# Mass ratio from a rate of convergence

Take two distinguishable point particles of spin ½ and $g=2$, with opposite unit charges, bound with orbital quantum number $l$. At order $\alpha^4$ of the Breit–Pauli Hamiltonian, unequal masses couple the singlet and triplet with $J=l$ by a strength $\beta$. Measured from the uncoupled singlet, in the units of the axes ($\mu$ reduced mass, $n$ principal quantum number, $k=1/[l(l+\frac12)(l+1)]$), the levels obey $\lambda(\lambda+\frac14)=\beta^2$. Iteration from zero finds the upper root $\lambda_+$, at a pace that also reveals the lower root $\lambda_-$.

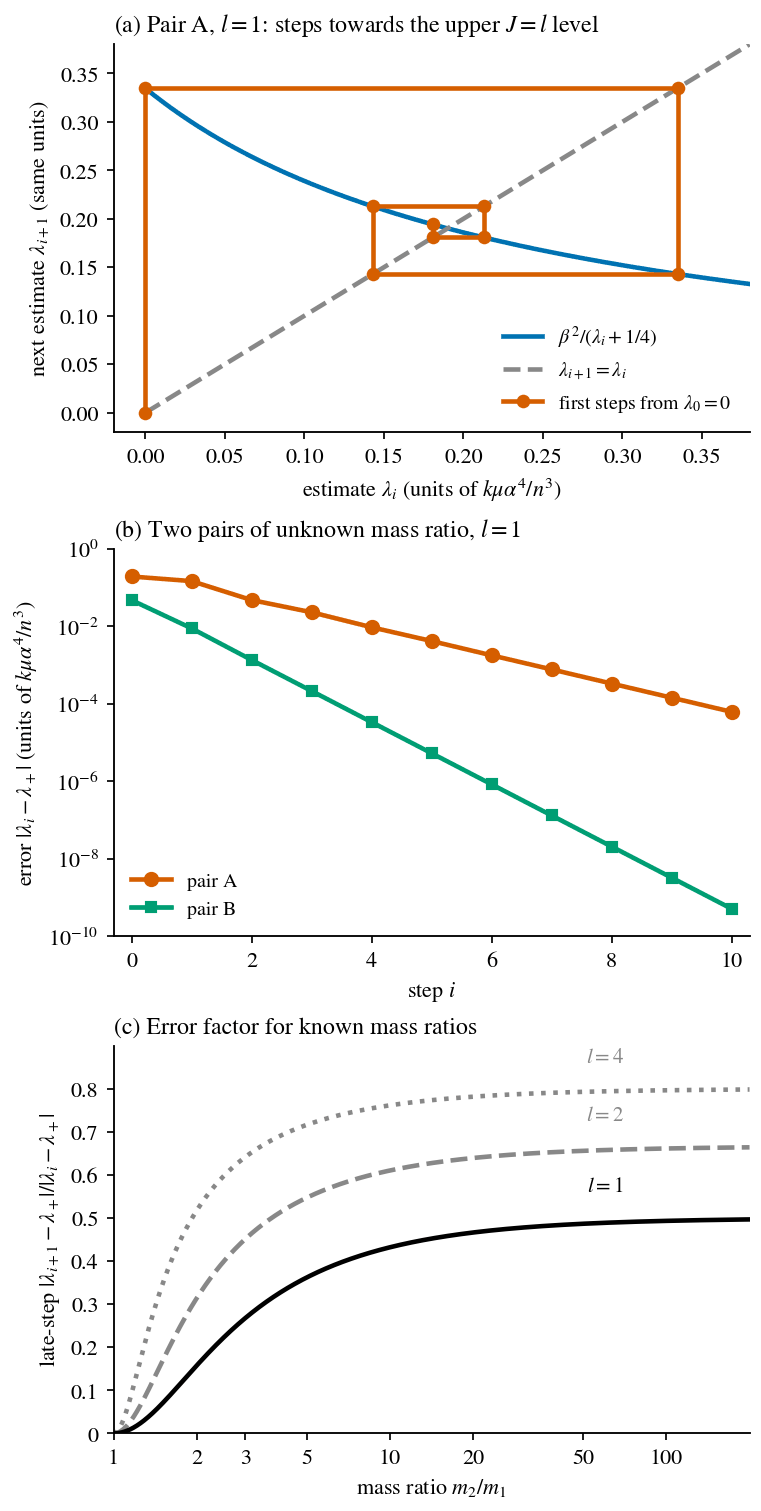

The roots sum to $-\frac14$, so the blue curve in (a) crosses the dashed line with slope $-\beta^2/(\lambda_++\frac14)^2=\lambda_+/\lambda_-$. Each late step therefore multiplies the error by $q=|\lambda_+/\lambda_-|$, which gives the straight tails in (b).

For pair B, the error falls by about 6.4 decades between steps 2 and 10, so $q\approx10^{-0.8}\approx0.16$. Find this height on the black curve in (c); the mass ratio lies directly below. Pair A's tail yields its ratio in the same way, but meets the curve where it is flattening, so a small error in the slope costs far more there.